# Step bunching driven by electromigration: opaque steps, symmetric attachment

**Aim.** I want the growth rate $s(q)$ of a small disturbance of a uniform train of straight steps, when a constant force pushes the adatoms and there is neither deposition nor desorption. The target is

$$s(q)=\frac{4\,\Omega D c_{\rm eq}\,d\,(1-\cos q)}{\xi\,(L+2d)^2},\qquad d=\frac{D}{k},\qquad \xi=\frac{k_BT}{f}.$$

## Conventions and premises

I let $x$ increase in the step-down direction. Step $n$ sits at $x_n$, with $x_n<x_{n+1}$. Terrace $n$ lies between steps $n$ and $n+1$ and has width $l_n=x_{n+1}-x_n$. Step $n$ therefore has terrace $n-1$ on its upper side and terrace $n$ on its lower side. When a step gains atoms, it moves towards larger $x$.

The symbols are:

- $D$, the adatom diffusion coefficient, and $c$, the number of adatoms per area;
- $f$, the force on an adatom along $x$, positive when it points step-down;
- $\xi=k_BT/f$, a signed length with the sign of $f$;
- $c_{\rm eq}$, the adatom density in equilibrium with a step;
- $k$, the attachment coefficient, a velocity, and $d=D/k$;
- $\Omega$, the surface area that one atom adds to a terrace when it joins a step.

I use these premises:

1. The steps are straight and parallel, so the problem is one-dimensional.
2. Adatoms neither arrive from the vapour nor leave to it.
3. The steps are opaque: an adatom passes from one terrace to the next only by joining the step and being released again.
4. Attachment is symmetric: $k$ is the same from the upper and the lower terrace.
5. The steps do not interact, so $c_{\rm eq}$ is the same at every step and for every spacing.
6. The adatoms are dilute, and I keep the leading order in the coverage $\theta=\Omega c_{\rm eq}$ with $D$, $k$, $\xi$ and the terrace widths held fixed.

Premise 6 makes the terraces quasi-static. The adatom fluxes are proportional to $c_{\rm eq}$, and step velocities are $\Omega$ times flux differences. A term $vc$ at a moving terrace edge is thus smaller than those flux differences by a factor of order $\theta$. The growth rate is also proportional to $\theta$, so $\partial c/\partial t$ carries one more factor $\theta$ than the diffusion term. At leading order I drop both and solve a steady problem with fixed edges.

## Step 1: the flux across one terrace

The Einstein relation gives the drift velocity $Df/k_BT=D/\xi$. The flux along $x$ is then

$$J=-D\frac{dc}{dx}+\frac{D}{\xi}\,c .$$

With no sources on the terrace, steady conservation gives $dJ/dx=0$, so $J$ is a constant for each terrace.

I put the origin at the left edge of a terrace of width $l$. At $x=0$ the step releases adatoms onto the terrace, and at $x=l$ the next step takes them up:

$$J=k\,[c_{\rm eq}-c(0)],\qquad J=k\,[c(l)-c_{\rm eq}].$$

No term couples $c$ on the two sides of a step, because of premise 3. With $1/k=d/D$ the edge densities are

$$c(0)=c_{\rm eq}-\frac{Jd}{D},\qquad c(l)=c_{\rm eq}+\frac{Jd}{D}.$$

To connect them I multiply the flux equation by $-e^{-x/\xi}/D$:

$$\frac{d}{dx}\left(c\,e^{-x/\xi}\right)=-\frac{J}{D}\,e^{-x/\xi}.$$

Integration from $0$ to $l$ gives

$$c(l)\,e^{-l/\xi}-c(0)=-\frac{J\xi}{D}\left(1-e^{-l/\xi}\right).$$

I insert the edge densities:

$$-c_{\rm eq}\left(1-e^{-l/\xi}\right)+\frac{Jd}{D}\left(1+e^{-l/\xi}\right)=-\frac{J\xi}{D}\left(1-e^{-l/\xi}\right).$$

Division by $1-e^{-l/\xi}$, with $(1+e^{-l/\xi})/(1-e^{-l/\xi})=\coth(l/2\xi)$, leaves

$$\boxed{J(l)=\frac{D\,c_{\rm eq}}{\xi+d\,\coth(l/2\xi)}}$$

The two terms in the denominator have the same sign, so it cannot vanish. Reversing the force changes $\xi$ to $-\xi$ and $J$ to $-J$. So far I have not assumed weak drift.

## Step 2: how the flux depends on the width

The response of the step train depends on the slope $J'(l)=dJ/dl$. With $u=l/2\xi$ and $d(\coth u)/du=-1/\sinh^2u$,

$$J'(l)=\frac{D c_{\rm eq}\,d}{2\xi\,\sinh^2u\,(\xi+d\coth u)^2}
=\frac{D c_{\rm eq}\,d}{2\xi\,(\xi\sinh u+d\cosh u)^2}.$$

The squared bracket is positive, so $J'(l)$ has the sign of $\xi$. For a step-down force the flux is larger on a wider terrace.

## Step 3: motion of the steps

Step $n$ receives $J(l_{n-1})$ per unit length from its upper terrace and releases $J(l_n)$ onto its lower terrace. Each atom gained advances it by an area $\Omega$, so

$$\frac{dx_n}{dt}=\Omega\,[J(l_{n-1})-J(l_n)].$$

If all widths equal $L$, the two fluxes cancel and every step stands still. The uniform train is thus a stationary solution, although adatoms flow across it.

## Step 4: linear stability

I displace the steps slightly, $x_n=nL+\delta_n$. The widths become

$$l_{n-1}=L+\delta_n-\delta_{n-1},\qquad l_n=L+\delta_{n+1}-\delta_n.$$

To first order in the displacements,

$$\frac{d\delta_n}{dt}=\Omega J'(L)\,\big[(\delta_n-\delta_{n-1})-(\delta_{n+1}-\delta_n)\big]
=\Omega J'(L)\,\big(2\delta_n-\delta_{n-1}-\delta_{n+1}\big).$$

The coefficients do not depend on $n$, so Fourier modes $\delta_n=\varepsilon\,e^{iqn+st}$ solve the equation. Here $q$ is the phase advance from one step to the next, with $-\pi<q\le\pi$. Substitution gives

$$s(q)=\Omega J'(L)\,(2-e^{-iq}-e^{iq})=2\,\Omega J'(L)\,(1-\cos q).$$

With the slope from Step 2 this becomes, for any strength of the drift,

$$s_\xi(q)=\frac{\Omega D c_{\rm eq}\,d\,(1-\cos q)}{\xi\,\big[\xi\sinh(L/2\xi)+d\cosh(L/2\xi)\big]^2}.$$

The rate is real, so a mode grows or decays without travelling along the train.

## Step 5: weak drift

Weak drift means $L\ll|\xi|$. Then $\xi\sinh(L/2\xi)\to L/2$ and $\cosh(L/2\xi)\to1$, so the square bracket tends to $(L+2d)/2$. Its square puts a factor 4 in the numerator:

$$\boxed{s(q)=\frac{4\,\Omega D c_{\rm eq}\,d\,(1-\cos q)}{\xi\,(L+2d)^2}}$$

This is the target formula. I can also bound what the approximation costs. For $u=L/2|\xi|$ the ratio of the two rates is

$$\frac{s_\xi}{s}=\left[\frac{|\xi|u+d}{|\xi|\sinh u+d\cosh u}\right]^2 .$$

Since $\sinh u\ge u$ and $\cosh u\ge1$, the ratio is at most 1. Since $\sinh u\le u\cosh u$, the denominator is at most $(|\xi|u+d)\cosh u$, and the ratio is at least $1/\cosh^2u$. Hence

$$0\le 1-\frac{s_\xi}{s}\le\tanh^2\!\left(\frac{L}{2|\xi|}\right).$$

The bound does not contain $d$. The condition $L\ll|\xi|$ is therefore sufficient for slow and for fast attachment alike.

## Step 6: reading the sign

For $\xi>0$ every mode with $q\ne0$ grows: a step-down force causes bunching. For $\xi<0$ every such mode decays, and the force restores the uniform spacing. At $q=0$ all steps shift together, no width changes, and $s=0$.

The weak-drift density profile shows the mechanism. To first order in $1/\xi$ the equations of Step 1 are solved by

$$c(x)=c_{\rm eq}\left[1+\frac{2d\,(x-l/2)}{\xi\,(l+2d)}\right],\qquad
J=\frac{D c_{\rm eq}}{\xi}\left(1-\frac{2d}{l+2d}\right)=\frac{D c_{\rm eq}\,l}{\xi\,(l+2d)}.$$

For $\xi>0$ adatoms are depleted at the left edge and accumulate at the right edge. The gradient drives a diffusion flux against the drift, which is the subtracted term in $J$. That term falls as $l$ rises, so a wide terrace carries more adatoms downhill than a narrow one.

Now take a step with a wide terrace above it and a narrow one below. It receives more atoms than it releases and advances into the narrow terrace. A step with a narrow terrace above it and a wide one below retreats for the same reason. Where wide and narrow terraces alternate, the wide ones therefore widen and the narrow ones shrink, which is the instability.

## Step 7: the role of the attachment length

At fixed $D$, $c_{\rm eq}$, $\xi$ and $L$, the weak-drift rate depends on attachment through $d/(L+2d)^2$. Its derivative with respect to $d$ is $(L-2d)/(L+2d)^3$, so the rate is largest at $d=L/2$, where

$$s(q)=\frac{\Omega D c_{\rm eq}\,(1-\cos q)}{2L\,\xi}\qquad (d=L/2).$$

For $d\to0$ the flux becomes $Dc_{\rm eq}/\xi$ on every terrace, whatever its width, and the instability disappears. For $d\gg L$ the rate tends to

$$s(q)\to\frac{\Omega D c_{\rm eq}\,(1-\cos q)}{\xi\,d}=\frac{\Omega k c_{\rm eq}\,(1-\cos q)}{\xi},$$

which no longer depends on the terrace width.

For any $d>0$ and $\xi>0$, the fastest mode is $q=\pi$. Neighbouring steps then move in opposite directions and form pairs, at the rate

$$s(\pi)=\frac{8\,\Omega D c_{\rm eq}\,d}{\xi\,(L+2d)^2}.$$

## Numerical illustration: a model Si(111) surface under step-down current

I take a model of a vicinal Si(111) surface at 900 °C, which is 1173 K, with terraces 100 nm wide. The heating current runs step-down, with an electric field $E$ of 500 V/m in the same direction. The force is $f=z e E$, where $e$ is the elementary charge and $z$ the effective charge number of an adatom.

The surface parameters are all assumed, so the rates below belong to the model:

| Assumed parameter | Value |
|---|---|
| effective charge number $z$ | 0.1 |
| diffusion coefficient $D$ | 10⁸ nm²/s |
| equilibrium density $c_{\rm eq}$ | 0.2 nm⁻² |
| area per atom $\Omega$ | 0.06 nm² |
| attachment length $d$ | 500 nm |

The assumed $z$ is positive, so the force points step-down and $\xi>0$. I find

$$\xi=\frac{k_BT}{z e E}$$

equal to 2.02 mm. The relative error from the weak-drift limit is at most $\tanh^2(L/2\xi)$, here 6.1 × 10⁻¹⁰. The coverage $\theta=\Omega c_{\rm eq}$, the expansion parameter of premise 6, is 0.012.

For the pairing mode the boxed formula gives $s(\pi)$ = 0.00196 s⁻¹, so its amplitude grows by a factor $e$ in 510 s. For a wave that repeats every ten steps, $q=\pi/5$, the rate is 1.87 × 10⁻⁴ s⁻¹ and the corresponding time is 5340 s.

The pairing rate $s(\pi)$ in the weak-drift limit is plotted against the attachment length $d$ for three terrace widths $L$, with $D$, $c_{\rm eq}$, $\Omega$ and $\xi$ held at the values of the model. Each curve peaks at $d=L/2$, and for $d\gg L$ the curves merge because the rate no longer depends on the terrace width. The assumed $d$ of 500 nm lies beyond the maximum of all three curves, where slower attachment makes pairing slower.

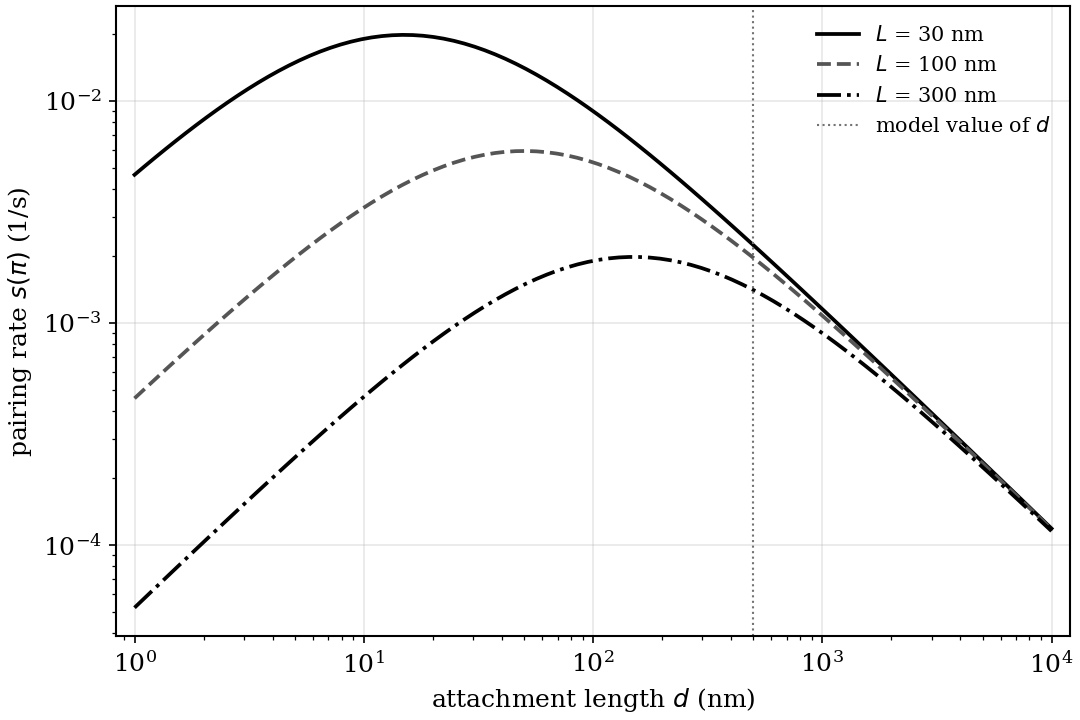

Suppose the pairing mode starts with an amplitude of 1 nm. In the linear theory it reaches 5 nm after $\ln(a_2/a_1)/s(\pi)$, where $a_1$ and $a_2$ are the two amplitudes. This takes 820 s. Neighbouring steps are then displaced from their uniform positions in opposite directions by $a_2$ each, so the terraces alternate between 110 nm and 90 nm. Reversing the current at the same $z$ changes the sign of $\xi$, and the same disturbance decays at the rate at which it grew.